APPENDIX: STRESS EXCHANGE BETWEEN UNLIKE MOLECULES AND THE VISCOSITY MAXIMUM OF A CARRIER–PRECURSOR MIXTURE

1. Criterion and conventions

Gas 1 is the carrier H₂ and gas 2 is the precursor NH₃. Their mole fractions are x₁ and x₂ = 1 − x₁, their molar masses M₁ and M₂, and m = M₂/M₁. The viscosities μ₁ and μ₂ of the pure gases are taken at the temperature of the mixture. Wilke's rule gives the mixture viscosity

μ_W = x₁μ₁/(x₁ + x₂φ₁₂) + x₂μ₂/(x₂ + x₁φ₂₁),   (1)

φ_ij = [1 + (μ_i/μ_j)^(1/2) (M_j/M_i)^(1/4)]² / √[8(1 + M_i/M_j)].   (2)

Differentiating (1) with respect to x₂, with x₁ = 1 − x₂, gives at x₂ = 0

dμ_W/dx₂ = μ₂/φ₂₁ − μ₁φ₁₂.

Equation (2) also implies φ₂₁ = φ₁₂(μ₂/μ₁)(M₁/M₂). With this relation the slope is positive if and only if

φ₁₂² < M₂/M₁.   (3)

Exchanging the labels shows that a trace of gas 1 raises the viscosity of gas 2 if and only if

φ₂₁² < M₁/M₂.   (4)

If both conditions hold, the viscosity rises from each end towards the interior. Being continuous, it then has an interior maximum. Section 4 proves the converse as well.

The assumption examined here concerns collisions between unlike molecules. Wilke's rule lets such a collision remove shear stress from each gas, but it contains no term by which the stress of one gas feeds that of the other.

2. Where the assumption enters

The starting point is the first Chapman–Enskog approximation for shear viscosity. Its premises are a dilute gas, elastic binary collisions, spherically symmetric interactions and one Sonine term for each gas. The mixture viscosity is written as

μ = x₁y₁ + x₂y₂,

where x_i y_i is the part of the viscosity carried by gas i. The two quantities y₁ and y₂ satisfy

x₁y₁/μ₁ + x₂[c(1 + m)y₁ + cδ(y₁ − y₂)] = 1,
x₂y₂/μ₂ + x₁[c(1 + 1/m)y₂ + cδ(y₂ − y₁)] = 1,   (5)

with the coefficients

c = 2M₁M₂/[(M₁ + M₂)²μ₁₂],   δ = (5/3)/A* − 1.   (6)

Here μ₁₂ is the viscosity of a fictitious pure gas whose molecules have the molar mass 2M₁M₂/(M₁ + M₂) and interact like an unlike pair. The number A* is the ratio of the reduced collision integrals Ω(2,2)* and Ω(1,1)* of that pair. Rigid spheres have A* = 1.

The terms with δ act on the difference y₁ − y₂. For δ > 0 they reduce the larger of the two quantities and increase the smaller one. They are the exchange of stress between the gases.

Setting δ = 0, which means A* = 5/3, uncouples the two equations:

y₁⁰ = μ₁/[x₁ + x₂cμ₁(1 + m)],
y₂⁰ = μ₂/[x₂ + x₁cμ₂(1 + 1/m)].   (7)

The sum x₁y₁⁰ + x₂y₂⁰ has the form of (1), with

φ₁₂ = cμ₁(1 + m) = 2μ₁M₂/[μ₁₂(M₁ + M₂)],   (8)

and φ₂₁ follows by exchange of labels.

It remains to find μ₁₂. Each gas is given an effective diameter σ_i through μ_i = K√M_i/σ_i², with the same K for both gases and for the unlike pair at the given temperature. The unlike diameter is the mean, σ₁₂ = (σ₁ + σ₂)/2. The ratio of the diameters is then

σ₂/σ₁ = (μ₁/μ₂)^(1/2) (M₂/M₁)^(1/4),

and the ratio of the viscosities is

μ₁/μ₁₂ = (1/4)(1 + σ₂/σ₁)² √[(M₁ + M₂)/(2M₂)].

Inserting this in (8) reproduces (2). Wilke's rule is therefore equation (5) with two choices: the mean-diameter rule for μ₁₂ and the value δ = 0. In what follows the first choice is kept, so that c, φ₁₂ and φ₂₁ stay as they are. The second is dropped, and δ ≥ 0 is left free.

3. First correction to the viscosity

Let Δ = y₁ − y₂ and Δ⁰ = y₁⁰ − y₂⁰. By (7), the factor multiplying y₁ in the first equation of (5), apart from the exchange term, is 1/y₁⁰. The same holds for gas 2. Hence

y₁ = y₁⁰(1 − cδx₂Δ),   y₂ = y₂⁰(1 + cδx₁Δ).   (9)

Subtracting the second expression from the first gives one equation for Δ:

Δ = Δ⁰ − cδΔ(x₂y₁⁰ + x₁y₂⁰),

so that

Δ = Δ⁰/[1 + cδ(x₂y₁⁰ + x₁y₂⁰)].

Forming x₁y₁ + x₂y₂ from (9) gives μ = μ_W − cδx₁x₂ΔΔ⁰, and therefore

μ = μ_W − cδx₁x₂(y₁⁰ − y₂⁰)² / [1 + cδ(x₂y₁⁰ + x₁y₂⁰)].   (10)

This holds for every δ ≥ 0 within the premises of Section 2. To first order in δ the denominator is 1, and the first correction is

μ − μ_W ≈ −cδx₁x₂(y₁⁰ − y₂⁰)².   (11)

Three consequences follow. The correction is never positive, so stress exchange lowers the viscosity or leaves it unchanged. It vanishes at a composition where the two gases already have equal y. And since the denominator in (10) is at least 1, the first-order expression (11) gives an upper bound to the size of the full correction.

Dividing the correction by x₂ and letting x₂ → 0 gives the change of the slope at the carrier end. There y₁⁰ = μ₁ and y₂⁰ = μ₂/φ₂₁, so that

dμ/dx₂ = μ₂/φ₂₁ − μ₁φ₁₂ − cδ(μ₂/φ₂₁ − μ₁)²/(1 + cδμ₂/φ₂₁).   (12)

4. First correction to the criterion

For the whole composition range it is convenient to write

a₁ = c(1 + δ + m),   a₂ = c(1 + δ + 1/m),   b = cδ,   G = √(a₁a₂) − b.

Since a₁ and a₂ both exceed b, G is positive. Solving the linear equations (5) and using t = x₂/x₁ gives μ = N/D, where

N = a₂ + (1/μ₁ + 1/μ₂ + 2b)t + a₁t²,
D = a₂/μ₁ + [1/(μ₁μ₂) + a₁a₂ − b²]t + (a₁/μ₂)t².

In the derivative the cubic terms cancel, and dμ/dt = (P₀ + 2P₁t + P₂t²)/D² with

P₀ = a₂[(1/μ₁ + b)² − a₁a₂],
P₁ = a₁a₂(1/μ₁ − 1/μ₂),
P₂ = −a₁[(1/μ₂ + b)² − a₁a₂].

This quadratic is a product of two linear factors:

dμ/dt = L K/D²,   (13)
L = √a₂ (1/μ₁ − G) − t√a₁ (1/μ₂ − G),
K = √a₂ [1/μ₁ + b + √(a₁a₂)] + t√a₁ [1/μ₂ + b + √(a₁a₂)].

K is positive, so L alone sets the sign. L is linear in t, and it passes from positive to negative at some t > 0 if and only if both of its brackets are positive. The mixture therefore has an interior maximum if and only if

G < 1/μ₁ and G < 1/μ₂.   (14)

The first inequality states that a trace of gas 2 raises the viscosity of gas 1, the second that a trace of gas 1 raises that of gas 2. The condition at the more viscous gas is the stricter one and implies the other. The maximum lies at

x₂/x₁ = √(a₂/a₁) (1/μ₁ − G)/(1/μ₂ − G).   (15)

For δ = 0 the value of G is

G₀ = 2√(M₁M₂)/[(M₁ + M₂)μ₁₂].

By (8), μ₁G₀ = φ₁₂/√m and μ₂G₀ = φ₂₁√m. Condition (14) then reduces to (3) and (4), which proves the converse announced in Section 1.

With stress exchange, G = gG₀, where

g = [√m/(1 + m)] · [√((1 + δ + m)(1 + δ + 1/m)) − δ].   (16)

The corrected conditions are

φ₁₂² < (M₂/M₁)/g²,   φ₂₁² < (M₁/M₂)/g².   (17)

To expand g, note that the logarithmic derivative of the square root at δ = 0 is

(1/2)[1/(1 + m) + m/(1 + m)] = 1/2.

The increased loss of stress in each gas thus contributes δ/2 to g, and the feeding of one gas by the other contributes −δ√m/(1 + m). The sum is

g ≈ 1 + κδ,   κ = (√M₂ − √M₁)²/[2(M₁ + M₂)].   (18)

Both limits in (17) are lowered by the same factor, 1 − 2κδ to first order. For equal masses κ = 0, and (16) then gives g = 1 for every δ. For unequal masses κ > 0, and the criterion becomes stricter.

The sign and a bound also hold beyond first order. By the inequality of arithmetic and geometric means, the square root in (16) grows with δ at a rate of at least 1, so g does not fall below 1. The square root is a concave function of δ, so g does not rise above its tangent 1 + κδ.

5. Size of the correction for NH₃ in H₂

The molar masses are 2.016 and 17.031 in atomic mass units, so m = 8.45. At 1200 K the model uses the assumed viscosities μ₁ = 2.3 × 10⁻⁵ Pa s for H₂ and μ₂ = 4.2 × 10⁻⁵ Pa s for NH₃, and an assumed A* = 1.1 for the unlike pair. The temperature enters through these three parameters. All results below that depend on them are results of the model.

From (6) and (18), δ = 0.515 and κ = 0.192. Equation (2) gives φ₁₂ = 1.71 and φ₂₁ = 0.370.

Limits of the criterion. To first order, stress exchange lowers the limits on φ₁₂² and φ₂₁² by 19.8 %. The full expression (16) gives g = 1.083 and a reduction of 14.7 %.

Carrier end. The limit on φ₁₂² is 8.45 without stress exchange and 7.21 with it, while φ₁₂² = 2.92. A trace of NH₃ raises the viscosity of H₂ in both cases.

Precursor end. The limit on φ₂₁² is 0.118 without stress exchange and 0.101 with it, while φ₂₁² = 0.137. A trace of H₂ lowers the viscosity of NH₃ in both cases.

The model mixture thus has no interior maximum, with or without the assumption. By (13) its viscosity rises steadily from pure H₂ to pure NH₃. The correction leaves this verdict unchanged and widens the gap: the product μ₂G, which must be below 1 for a maximum, goes from 1.074 to 1.163.

The initial rise of the viscosity changes by a larger fraction than the limits do. The slope dμ/dx₂ at x₂ = 0 is 7.43 × 10⁻⁵ Pa s by Wilke's rule. The first-order correction reduces it by 44.8 %, and the full expression (12) by 30.7 %, to 5.15 × 10⁻⁵ Pa s.

At an NH₃ mole fraction of 0.1, Wilke's rule gives 2.90 × 10⁻⁵ Pa s. The first correction (11) lowers this by 7.18 %. The full expression (10) lowers it by 5.27 %, to 2.75 × 10⁻⁵ Pa s.

The gap between Wilke's rule and the full expression (10) is widest in H₂-rich mixtures and closes at both pure gases. The viscosity is plotted here against the NH₃ mole fraction for the model at 1200 K, with μ₁, μ₂ and A* = 1.1 held fixed. Between the pure gases the first-order curve from (11) lies below the full one, because it overestimates the reduction.

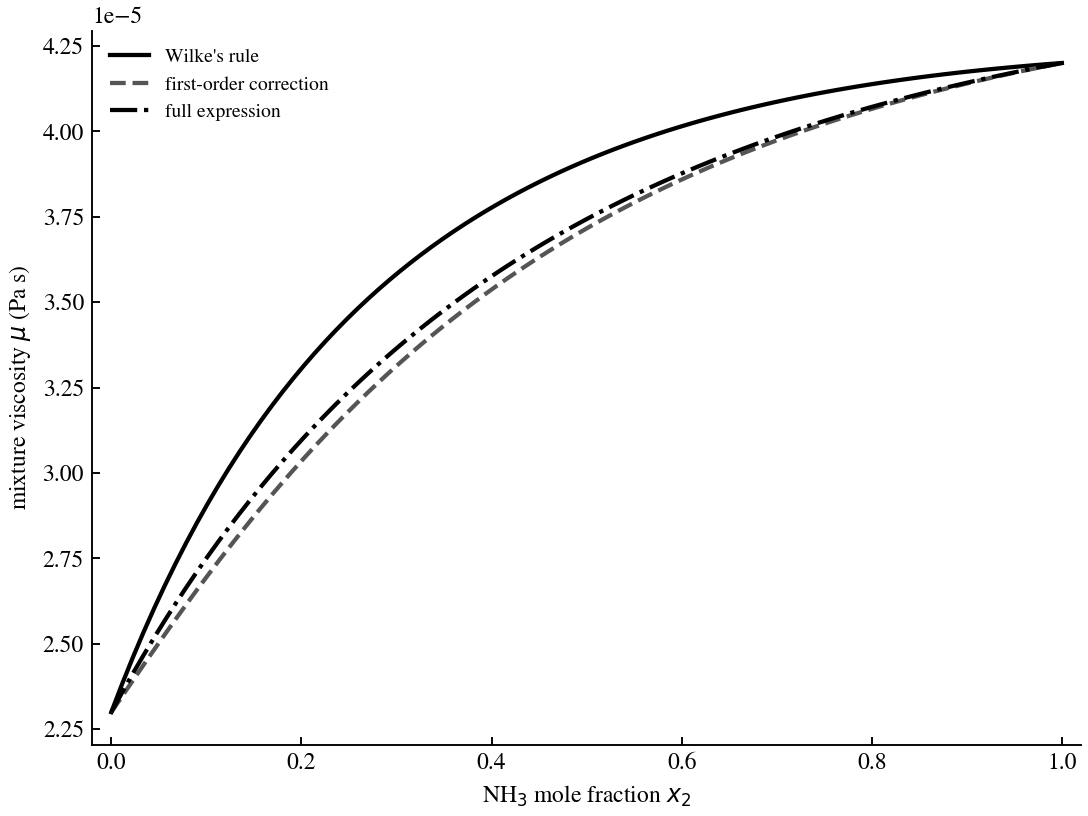

6. Viscosity ratio at which the maximum disappears

The effect on the verdict can be expressed through the ratio r = μ₂/μ₁. For r > 1 the condition at the NH₃ end decides. With (2) it reads

g√m [1 + (r/√m)^(1/2)]² / √[8(1 + m)] < 1.

The left side increases with r. The maximum therefore exists for 1 < r < r*, where

r* = √m · [(√(8(1 + 1/m))/g)^(1/2) − 1]²,   (19)

provided this r* exceeds 1. For the masses of H₂ and NH₃, Wilke's rule gives r* = 1.55. With stress exchange at the assumed A*, the value falls to 1.27. The assumed viscosities at 1200 K have r = 1.83, which lies above both.

The dependence on A* follows from (16) and (19). The first row below is the rigid-sphere value, the second the value assumed above, and the third a further assumed value. The columns give A*, δ, the first-order reduction of the limits in per cent, the full reduction in per cent, and r*.

A* | δ | first order, % | full, % | r*
1 | 0.667 | 25.6 | 17.7 | 1.22
1.1 | 0.515 | 19.8 | 14.7 | 1.27
1.2 | 0.389 | 15.0 | 11.8 | 1.33

Between the two values of r* the rules disagree on whether a maximum exists. A second model pair shows this. It has the masses of H₂ and NH₃ and an assumed viscosity ratio r = 1.4. Wilke's rule, through (15) with δ = 0, places a maximum at x₂ = 0.789, where the viscosity exceeds that of pure gas 2 by 0.34 %. With stress exchange at A* = 1.1 this ratio lies above r*, and the maximum is absent.

For the NH₃–H₂ model at 1200 K, stress exchange thus lowers the limits of the criterion, relative to those of Wilke's rule, by 19.8 % in first order and by 14.7 % in full. It does not alter the conclusion that NH₃ raises the viscosity of the mixture at every composition.